\section*{Two orbitals and one electron}

I model a GaAs double quantum dot by one electron in two orthonormal orbitals, $|L\rangle$ in the left dot and $|R\rangle$ in the right. A one-dimensional space holds a single state up to a phase, so two orbitals are the fewest in which a state can move. My premises are that the electron is isolated, that no other orbital takes part, and that the Hamiltonian does not act on spin, which I drop. In the ordered basis $(|L\rangle,|R\rangle)$ I take
\begin{equation}
H=\begin{pmatrix}E_0+\varepsilon/2 & -t_c\\ -t_c & E_0-\varepsilon/2\end{pmatrix},
\label{eq:H}
\end{equation}
with mean energy $E_0$, real detuning $\varepsilon$ (left minus right) and tunnel coupling $t_c>0$, all constant during each interval of evolution. The Pauli matrices in this basis are
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
The Bloch vector of a normalised state $a_L|L\rangle+a_R|R\rangle$ is $\mathbf r=\langle\boldsymbol\sigma\rangle$, that is,
\begin{equation}
r_x+ir_y=2a_L^*a_R,\qquad r_z=|a_L|^2-|a_R|^2 .
\label{eq:bloch}
\end{equation}
Thus $|L\rangle$ sits at $+\hat{\mathbf z}$ and $|R\rangle$ at $-\hat{\mathbf z}$. Positive rotation angles follow the right-hand rule, and a scalar added to a matrix multiplies the identity.

\section*{Solving the model by components}

The characteristic equation of \eqref{eq:H} is $(E-E_0)^2=\varepsilon^2/4+t_c^2$, so
\begin{equation}
E_\pm=E_0\pm\frac{\Delta}{2},\qquad \Delta=\sqrt{\varepsilon^2+4t_c^2}.
\label{eq:levels}
\end{equation}
The splitting is smallest at zero detuning, where it equals $2t_c$. I define a mixing angle $0<\beta<\pi$ by $\cos\beta=\varepsilon/\Delta$ and $\sin\beta=2t_c/\Delta$. Substitution in \eqref{eq:H} then confirms the eigenvectors
\begin{equation}
|+\rangle=\cos\frac\beta2\,|L\rangle-\sin\frac\beta2\,|R\rangle,\qquad
|-\rangle=\sin\frac\beta2\,|L\rangle+\cos\frac\beta2\,|R\rangle .
\label{eq:vectors}
\end{equation}

I start the electron at $t=0$ in $|L\rangle=\cos(\beta/2)|+\rangle+\sin(\beta/2)|-\rangle$. Apart from the common factor $e^{-iE_0t/\hbar}$, the two terms acquire the phases $e^{\mp i\theta/2}$, where $\theta=t\Delta/\hbar$. Collecting the coefficients of the orbitals gives
\begin{equation}
a_L=\cos\frac\theta2-i\cos\beta\,\sin\frac\theta2,\qquad
a_R=i\sin\beta\,\sin\frac\theta2 .
\label{eq:amps}
\end{equation}
By the Born rule the probability of finding the electron on the right is
\begin{equation}
p_R=\sin^2\beta\,\sin^2\frac\theta2
=\frac{4t_c^2}{\varepsilon^2+4t_c^2}\,\sin^2\frac{t\Delta}{2\hbar},
\label{eq:pR}
\end{equation}
with period $T=2\pi\hbar/\Delta$. Inserting \eqref{eq:amps} in \eqref{eq:bloch}, I obtain
\begin{equation}
\mathbf r=\begin{pmatrix}-\sin\beta\cos\beta\,(1-\cos\theta)\\ \sin\beta\,\sin\theta\\ \cos^2\beta+\sin^2\beta\,\cos\theta\end{pmatrix}.
\label{eq:orbit}
\end{equation}

\section*{The general statement}

Multiplying the Pauli matrices in pairs gives, for any real vectors $\mathbf a$ and $\mathbf b$,
\begin{equation}
(\mathbf a\cdot\boldsymbol\sigma)(\mathbf b\cdot\boldsymbol\sigma)
=\mathbf a\cdot\mathbf b+i(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma .
\label{eq:product}
\end{equation}
Any Hermitian $2\times2$ matrix can be written $H=E_0+\mathbf d\cdot\boldsymbol\sigma$ with real $E_0$ and $\mathbf d$. For $\mathbf d\neq0$ I set $\mathbf n=\mathbf d/|\mathbf d|$ and $N=\mathbf n\cdot\boldsymbol\sigma$. Then $N^2=1$ by \eqref{eq:product}, and $\mathrm{tr}\,N=0$. The Hermitian operators $\Pi_\pm=(1\pm N)/2$ therefore obey $\Pi_\pm^2=\Pi_\pm$, $\Pi_+\Pi_-=0$ and $\mathrm{tr}\,\Pi_\pm=1$, so they project on two orthogonal states. Their sum is $1$ and their difference is $N$, which diagonalises $H$:
\begin{equation}
H=(E_0+|\mathbf d|)\,\Pi_++(E_0-|\mathbf d|)\,\Pi_-,\qquad
\Pi_\pm=\frac12\Bigl(1\pm\frac{\mathbf d\cdot\boldsymbol\sigma}{|\mathbf d|}\Bigr).
\label{eq:spectral}
\end{equation}

The projector on any normalised state is Hermitian with unit trace. Since $\mathrm{tr}(\sigma_j\sigma_k)=2\delta_{jk}$, it equals $(1+\mathbf r\cdot\boldsymbol\sigma)/2$, and equality with its own square forces $|\mathbf r|=1$. I can thus label states by unit vectors, and the eigenstates in \eqref{eq:spectral} lie at $\pm\mathbf n$. For any two unit vectors $\mathbf n$ and $\mathbf m$, taking the trace with the help of \eqref{eq:product} yields
\begin{equation}
|\langle\mathbf n|\mathbf m\rangle|^2
=\frac14\,\mathrm{tr}\bigl[(1+\mathbf n\cdot\boldsymbol\sigma)(1+\mathbf m\cdot\boldsymbol\sigma)\bigr]
=\frac{1+\mathbf n\cdot\mathbf m}{2}.
\label{eq:overlap}
\end{equation}

In the exponential series, even powers of $N$ equal $1$ and odd powers equal $N$. Summing the two parts separately gives
\begin{equation}
U(\mathbf n,\theta)\equiv e^{-i\theta\,\mathbf n\cdot\boldsymbol\sigma/2}
=\cos\frac\theta2-i\,\mathbf n\cdot\boldsymbol\sigma\,\sin\frac\theta2 ,
\label{eq:exp}
\end{equation}
and hence $e^{-iHt/\hbar}=e^{-iE_0t/\hbar}\,U(\mathbf n,2|\mathbf d|t/\hbar)$.

To follow an initial Bloch vector $\mathbf r_0$, I put $M=\mathbf r_0\cdot\boldsymbol\sigma$ and transform its projector $(1+M)/2$, which requires
\begin{equation}
UMU^\dagger=M\cos^2\frac\theta2-i[N,M]\sin\frac\theta2\cos\frac\theta2+NMN\sin^2\frac\theta2 .
\end{equation}
Equation \eqref{eq:product} supplies $[N,M]=2i(\mathbf n\times\mathbf r_0)\cdot\boldsymbol\sigma$ and $NMN=2(\mathbf n\cdot\mathbf r_0)N-M$. With the double-angle formulas, $UMU^\dagger=\mathbf r\cdot\boldsymbol\sigma$, where
\begin{equation}
\mathbf r=\mathbf r_0\cos\theta+(\mathbf n\times\mathbf r_0)\sin\theta
+\mathbf n\,(\mathbf n\cdot\mathbf r_0)(1-\cos\theta).
\label{eq:rotation}
\end{equation}
The component along $\mathbf n$ is unchanged and the perpendicular component turns through $\theta$ in the right-handed sense. At $\theta=2\pi$ the Bloch vector has returned, while $U=-1$.

\section*{Comparing the two}

For the double dot I read off
\begin{equation}
\mathbf d=(-t_c,\,0,\,\varepsilon/2),\qquad |\mathbf d|=\Delta/2,\qquad
\mathbf n=(-\sin\beta,\,0,\,\cos\beta).
\end{equation}
The levels in \eqref{eq:spectral} are then those of \eqref{eq:levels}, and the outer products of the vectors \eqref{eq:vectors} are $\Pi_\pm$. The ground state lies at $-\mathbf n$, so \eqref{eq:overlap} gives its weight on the left as $(1-\cos\beta)/2=\sin^2(\beta/2)$, in agreement with \eqref{eq:vectors}.

The first column of \eqref{eq:exp} is the pair of amplitudes \eqref{eq:amps}. With $\mathbf r_0=\hat{\mathbf z}$ I have $\mathbf n\times\mathbf r_0=\hat{\mathbf y}\sin\beta$ and $\mathbf n\cdot\mathbf r_0=\cos\beta$, and \eqref{eq:rotation} becomes \eqref{eq:orbit}. The charge oscillation is therefore a precession at a fixed angle $\beta$ from $\mathbf n$, with $p_R=(1-r_z)/2$. Because $p_R$ is even in $\theta$, it cannot distinguish the two senses of rotation; the agreement of $r_y$, which is odd, checks the sense.

The model also contains the general case. For $\mathbf d=(d_\perp\cos\varphi,\,d_\perp\sin\varphi,\,d_z)$ with $d_\perp>0$, conjugating $H$ with $U(\hat{\mathbf z},\pi-\varphi)$ turns $\mathbf d$ into $(-d_\perp,0,d_z)$. This $U$ is diagonal, so any non-diagonal two-level Hamiltonian takes the form \eqref{eq:H}, with $t_c=d_\perp$ and $\varepsilon=2d_z$, after a change of the phases of the basis states.

\section*{Numbers}

I set $E_0=0$ and assume $\varepsilon=0.03$ meV and $t_c=0.02$ meV, so the following numbers belong to the model. The splitting is $\Delta=0.0500$ meV, the mixing angle is $\beta=53.1^\circ$, and the period is $T=82.7$ ps. The ground state has weight $0.200$ on the left. At zero detuning the ground state lies at $+\hat{\mathbf x}$, so an instantaneous switch from that point to the assumed detuning leaves the electron in the new ground state with probability $(1+\sin\beta)/2=0.900$.

For the start in $|L\rangle$, the table lists the Bloch vector \eqref{eq:orbit} and the probability that follows from it. Its last column comes from a numerical exponential of the matrix \eqref{eq:H}.
\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (ps) & $\theta$ (rad) & $r_x$ & $r_y$ & $r_z$ & $(1-r_z)/2$ & $|\langle R|e^{-iHt/\hbar}|L\rangle|^2$\\
\hline
10 & $0.760$ & $-0.132$ & $0.551$ & $0.824$ & $0.088$ & $0.088$\\
30 & $2.279$ & $-0.792$ & $0.608$ & $-0.056$ & $0.528$ & $0.528$\\
60 & $4.558$ & $-0.554$ & $-0.790$ & $0.261$ & $0.369$ & $0.369$\\
\hline
\end{tabular}
\end{center}
The last two columns agree. By \eqref{eq:pR} the largest transfer is $\sin^2\beta=0.640$, first reached at $T/2=41.4$ ps.

\section*{Two rotations in succession}

I now hold the detuning at $\varepsilon$ for a time $T/2$, reverse it instantaneously, and wait another $T/2$. The reversal preserves $\Delta$ and changes the axis to $\mathbf n'=(-\sin\beta,0,-\cos\beta)$. Since $\mathbf n'\cdot\mathbf n=-\cos2\beta$ and $\mathbf n'\times\mathbf n=\hat{\mathbf y}\sin2\beta$, equations \eqref{eq:exp} and \eqref{eq:product} give
\begin{equation}
U(\mathbf n',\pi)\,U(\mathbf n,\pi)
=-(\mathbf n'\cdot\boldsymbol\sigma)(\mathbf n\cdot\boldsymbol\sigma)
=\cos2\beta-i\sigma_y\sin2\beta
=U(\hat{\mathbf y},4\beta).
\end{equation}
The two half-turns make a rotation about $\hat{\mathbf y}$, although neither Hamiltonian contains $\sigma_y$. Starting from $|L\rangle$, the electron ends on the right with probability $\sin^22\beta$. For my parameters this is $0.922$, above the maximum of $0.640$ at fixed detuning. For $|\varepsilon|=2t_c$ a fixed detuning transfers at most $1/2$, whereas the two half-turns carry $+\hat{\mathbf z}$ to $-\hat{\mathbf z}$ and transfer the electron with probability $1$.

At which detunings does the reversal move more charge than waiting can? I plot the largest transfer at fixed detuning, $\sin^2\beta$, and the transfer after two half-turns, $\sin^2 2\beta$, against $\varepsilon$ for $t_c=0.02$ meV. At zero detuning the second half-turn undoes the first, but the curves cross at $\varepsilon=2t_c/\sqrt3=0.023$ meV, and beyond this point the two half-turns transfer more, with complete transfer at $\varepsilon=2t_c=0.040$ meV.

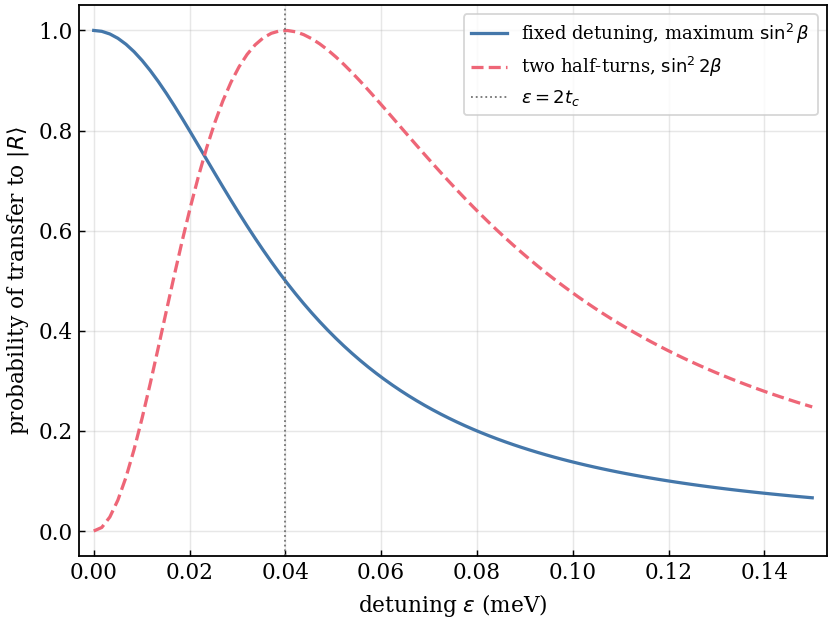

